Circular lithium states from crossed fields: Pauli replacement, first-order levels and a ramp

PROBLEM

A lithium atom carries one highly excited electron in the shell n = 25. I treat the Li⁺ core as a fixed point charge of assumed charge number Z = 1, so every result below belongs to this hydrogenic model of the atom. A magnetic field B = 0.002 T stays constant. An electric field starts at F₀ = 400 V/m, perpendicular to B, and is then ramped to zero. At the start the electron sits in the highest level that the shell has in the two fields.

(a) Find the first-order levels of the shell for fields at any angle, and evaluate them at F₀ for perpendicular fields.
(b) By mistake the angle between the fields is 80° instead of a right angle. Find the splitting that this causes in the second-highest level at F₀, and the smallest gap below the highest level during the ramp.
(c) Show that for perpendicular fields a slow ramp ends in the circular state, l = m = n − 1 along B.
(d) Design a ramp F(t) that reaches the circular state with a probability of at least 0.99, and give its duration T.

Premises: weak fields, kept to first order within one shell; no terms quadratic in B; no spin–orbit coupling. The spin projection on B is then conserved and adds the same constant to all levels of one spin state. I leave that constant out.

SOLUTION

1. Conventions

For the operator algebra I use atomic units (ħ = e = mₑ = 1). I write r for the position vector, ρ for its length and r̂ = r/ρ. Then

H₀ = p²/2 − Z/ρ,  Eₙ = −Z²/(2n²).

The electron has charge −e, so the fields add

H′ = F·r + ½ B·L.

The Runge–Lenz vector, taken dimensionless, is

A = (p×L − L×p)/(2Z) − r̂.

It commutes with H₀. Within the shell I set K = nA.

2. Replacing r by K

I need the matrix elements of r between states of the same shell. My route is to find an operator G whose commutator with H₀ contains r and A and nothing else.

Let D(X) = i[H₀, X]. This obeys the product rule, with the order of factors kept. The pieces are

D(r) = p,
D(p) = −Z r̂/ρ²,
D(r·p) = p² − Z/ρ,
D(ρ²) = r·p + p·r = 2 r·p − 3i.

I try G = r(r·p) − 2ρ²p. The product rule gives

D(G) = p(r·p) + r(p² − Z/ρ) − 2(2 r·p − 3i)p + 2Z r̂.

Moving p to the right with p(r·p) = (r·p)p − ip, I get

D(G) = r p² − 3(r·p)p + 5ip + Z r̂.

Next I put A into the same order. The two cross products are

p×L = r p² − (r·p)p + 2ip,
L×p = (r·p)p − r p²,

and therefore

ZA = r p² − (r·p)p + ip − Z r̂.

Subtracting three times this from D(G) removes the term (r·p)p:

D(G) − 3ZA = −2r p² + 2ip + 4Z r̂.

The right side is a symmetrised product of H₀ and r. Indeed H₀r = rH₀ − ip, so

−2(H₀r + rH₀) = −4rH₀ + 2ip = −2r p² + 4Z r̂ + 2ip.

The operator identity is thus

i[H₀, G] = 3ZA − 2(H₀r + rH₀).

Now I take matrix elements between two states a and b of shell n. The left side gives i(Eₙ − Eₙ)⟨a|G|b⟩ = 0, and the right side gives 3Z⟨a|A|b⟩ − 4Eₙ⟨a|r|b⟩. Hence

⟨a|r|b⟩ = (3Z/4Eₙ)⟨a|A|b⟩ = −(3n²/2Z)⟨a|A|b⟩,

or, with K = nA,

r → −(3n/2Z) K  within shell n.

This is the Pauli replacement. It holds for the block of r inside one shell, which is the block that first-order perturbation theory needs.

3. Two independent spins

Pauli's relations for the Coulomb problem state that, within the shell, L and K obey

[Lᵢ, Kⱼ] = iεᵢⱼₖKₖ,  [Kᵢ, Kⱼ] = iεᵢⱼₖLₖ,
L·K = K·L = 0,  L² + K² = n² − 1.

I define

J₁ = (L + K)/2,  J₂ = (L − K)/2.

Each obeys the angular-momentum commutators, and the two commute with each other. Both squares equal (n² − 1)/4 = j(j + 1), so both spins have

j = (n − 1)/2.

The product space has (2j + 1)² = n² states, the number in the shell without spin. Each pair of projections therefore occurs once.

With L = J₁ + J₂ and K = J₁ − J₂ the perturbation becomes

H′ = ½B·(J₁ + J₂) − (3n/2Z) F·(J₁ − J₂) = w₁·J₁ + w₂·J₂,

w₁ = B/2 − (3n/2Z)F,  w₂ = B/2 + (3n/2Z)F.

I quantise J₁ along w₁ and J₂ along w₂. This is allowed at any angle between the fields, because the two spins can be rotated independently. The first-order levels are

ΔE = k₁|w₁| + k₂|w₂|,  k₁, k₂ = −(n−1)/2, …, (n−1)/2.

4. Back to ordinary units, and part (a)

I keep L, K, J₁ and J₂ dimensionless and let w₁ and w₂ be angular frequencies. Two positive rates describe the fields:

β = μ_B B/ħ,  φ = 3n e a₀ F/(2Zħ).

With unit vectors b along B and f along F,

w₁ = βb − φf,  w₂ = βb + φf,  ΔE = ħ(k₁|w₁| + k₂|w₂|).

The magnetic energy is

ħβ = 5.79 × 10⁻⁵ eV/T × 0.002 T = 1.16 × 10⁻⁷ eV.

For the electric energy I first need e a₀F₀ = 2.12 × 10⁻⁸ eV. The factor 3n/(2Z) is 37.5, so

ħφ₀ = 7.94 × 10⁻⁷ eV.

Dividing by ħ = 6.58 × 10⁻¹⁶ eV s gives

β = 1.76 × 10⁸ s⁻¹,  φ₀ = 1.21 × 10⁹ s⁻¹.

For perpendicular fields the two lengths agree:

|w₁| = |w₂| = w = √(β² + φ²).

The levels then depend on the sum k = k₁ + k₂ alone:

ΔE = ħwk,  k = −(n−1), …, n−1.

Level k contains n − |k| states, so the highest level is single. At F₀ I find

w₀ = 1.22 × 10⁹ s⁻¹,
level spacing ħw₀ = 8.02 × 10⁻⁷ eV,
highest level (n−1)ħw₀ = 1.93 × 10⁻⁵ eV above the unperturbed shell.

5. Part (b): fields at the wrong angle

For an angle θ between F and B,

|w₁|² = β² + φ² − 2βφ cos θ,
|w₂|² = β² + φ² + 2βφ cos θ.

At θ = 80° and F = F₀ these give

|w₁| = 1.19 × 10⁹ s⁻¹,  |w₂| = 1.25 × 10⁹ s⁻¹.

The second-highest level of the perpendicular case holds two states: in one k₁ is lowered by 1, in the other k₂. Their energies now differ by

ħ(|w₂| − |w₁|) = 3.98 × 10⁻⁸ eV.

For the smallest gap I complete the square:

|w₁|² = (φ − β cos θ)² + β² sin² θ.

For 0 < θ ≤ 90° the length |w₁| has its minimum β sin θ at φ = β cos θ. The ramp passes this point, since φ₀ is larger than β cos θ. Over the same range |w₂| is never below β. The state next to the highest one lies lower by ħ times the smaller of the two lengths, so the smallest gap during the ramp is

ħβ sin θ = 1.14 × 10⁻⁷ eV.

It occurs at F = 10.1 V/m. For θ → 0 this gap closes. At a right angle it takes its largest value, ħβ, and is reached at F = 0.

The completed square for |w₁|² gives the gap ħ|w₁| below the highest level, plotted here in units of ħβ against F for four angles, with n = 25, Z = 1 and B = 0.002 T held fixed. As the angle decreases from 90°, the minimum becomes deeper and moves to higher fields. At θ = 80° it still lies close to ħβ.

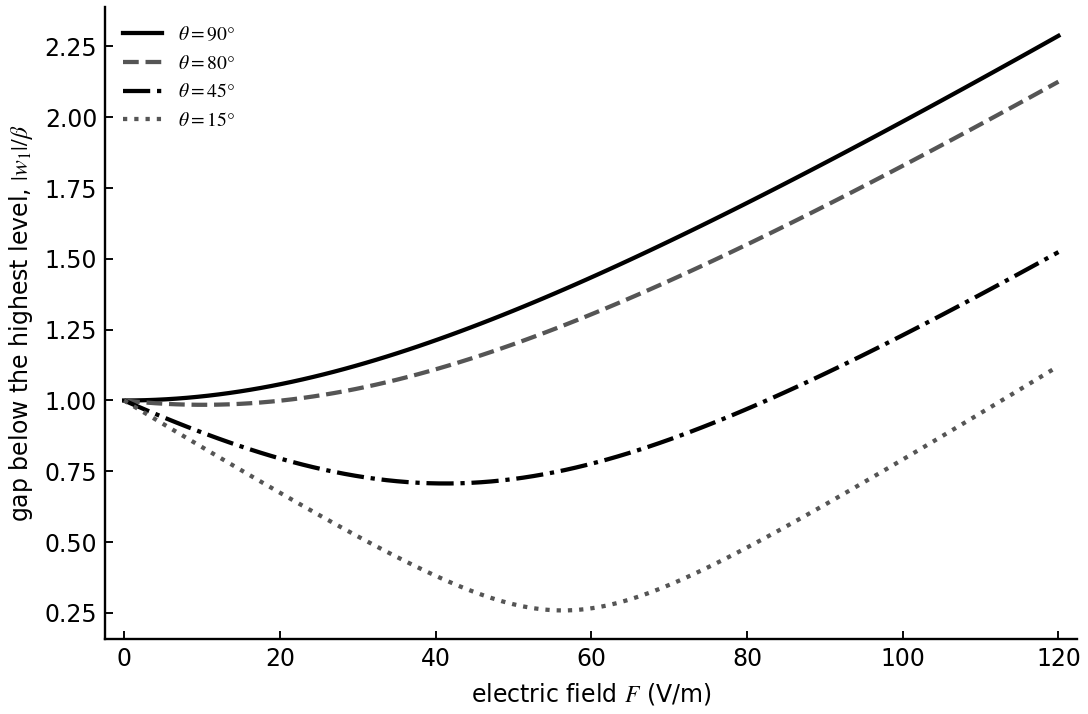

6. Part (c): where the slow ramp ends

I return to perpendicular fields, with z along B and x along F. Let χ be the angle between w₂ and B:

tan χ = φ/β,  w = β/cos χ.

Then w₂ = w(sin χ, 0, cos χ) and w₁ = w(−sin χ, 0, cos χ). The highest level has k₁ = k₂ = (n−1)/2, so each spin points fully along its own vector. The mean angular momentum along B is (n−1)cos χ, which at the start equals 3.46 in units of ħ.

In a slow ramp the spins follow w₁ and w₂. As F → 0 both vectors turn into the direction of B, and the state ends with

L_z = J₁z + J₂z = (n−1)/2 + (n−1)/2 = n − 1.

In shell n the quantum numbers obey |m| ≤ l ≤ n − 1. The value m = n − 1 therefore forces l = n − 1, which is the circular state. For this shell m = 24.

7. Part (d): a ramp that I can solve

“Slow” needs a number. I choose the ramp so that the direction turns at a fixed fraction κ of the momentary precession rate:

dχ/dt = −κw = −κβ/cos χ.

Multiplying by cos χ gives d(sin χ)/dt = −κβ. So sin χ falls linearly from s₀ = sin χ₀ to zero:

sin χ = s₀(1 − t/T),  T = s₀/(κβ).

Let F_B be the field at which φ = β:

F_B = 2Zħβ/(3n e a₀) = 58.3 V/m.

Since F = F_B tan χ, the ramp is

F(t) = F_B s/√(1 − s²),  s = s₀(1 − t/T).

Now the motion of J₂. I use the phase τ = ∫w dt as the clock, so that dχ/dτ = −κ. The Schrödinger equation is

i d|ψ⟩/dτ = (J_x sin χ + J_z cos χ)|ψ⟩.

I write |ψ⟩ = exp(−iχJ_y)|η⟩, which turns the z axis into the direction of w₂. The turning of the axes adds κJ_y, and

i d|η⟩/dτ = (J_z + κJ_y)|η⟩.

The operator on the right is constant. For J₁ the sign of κ is reversed. The total phase is χ₀/κ.

For a spin ½ that starts up, precession about this tilted constant axis gives the flip probability

q = κ²/(1 + κ²) · sin²[√(1 + κ²) χ₀/(2κ)].

It is the same for both signs of κ. A fully aligned spin j is a product of 2j = n − 1 aligned spins ½, so it stays aligned with probability (1 − q)ⁿ⁻¹. For J₁ and J₂ together,

P = (1 − q)^(2(n−1)).

At the end χ = 0, and P is the probability of the circular state. Because sin² ≤ 1, I have 1 − q ≥ 1/(1 + κ²), and hence

P ≥ (1 + κ²)^(−2(n−1)).

I set this lower bound equal to the demanded P_min = 0.99:

κ = √(P_min^(−1/(2(n−1))) − 1) = 0.0145.

The starting angle is χ₀ = arctan(φ₀/β) = 1.43 rad, with s₀ = 0.9895. The duration is

T = s₀/(κβ) = 0.990 / (0.0145 × 1.76 × 10⁸ s⁻¹) = 389 ns.

The ramp passes through these fields:

t = 0: F = 400 V/m
t = T/4: F = 64.6 V/m
t = T/2: F = 33.2 V/m
t = 3T/4: F = 14.9 V/m
t = T: F = 0

With this κ the full formula gives q = 1.46 × 10⁻⁴ and P = 0.9930, which is above the demanded value.

RESULTS

(a) ΔE = ħ(k₁|w₁| + k₂|w₂|), with w₁ and w₂ equal to μ_B B/ħ ∓ 3n e a₀F/(2Zħ) as vectors. For perpendicular fields at F₀ the spacing is 8.02 × 10⁻⁷ eV.
(b) At 80° the second-highest level splits by 3.98 × 10⁻⁸ eV, and the smallest gap during the ramp is 1.14 × 10⁻⁷ eV.
(c) The highest level connects to l = m = 24 along B.
(d) The ramp F(t) = F_B s/√(1 − s²) with s = s₀(1 − t/T) and T = 389 ns reaches the circular state with P = 0.9930 in this model.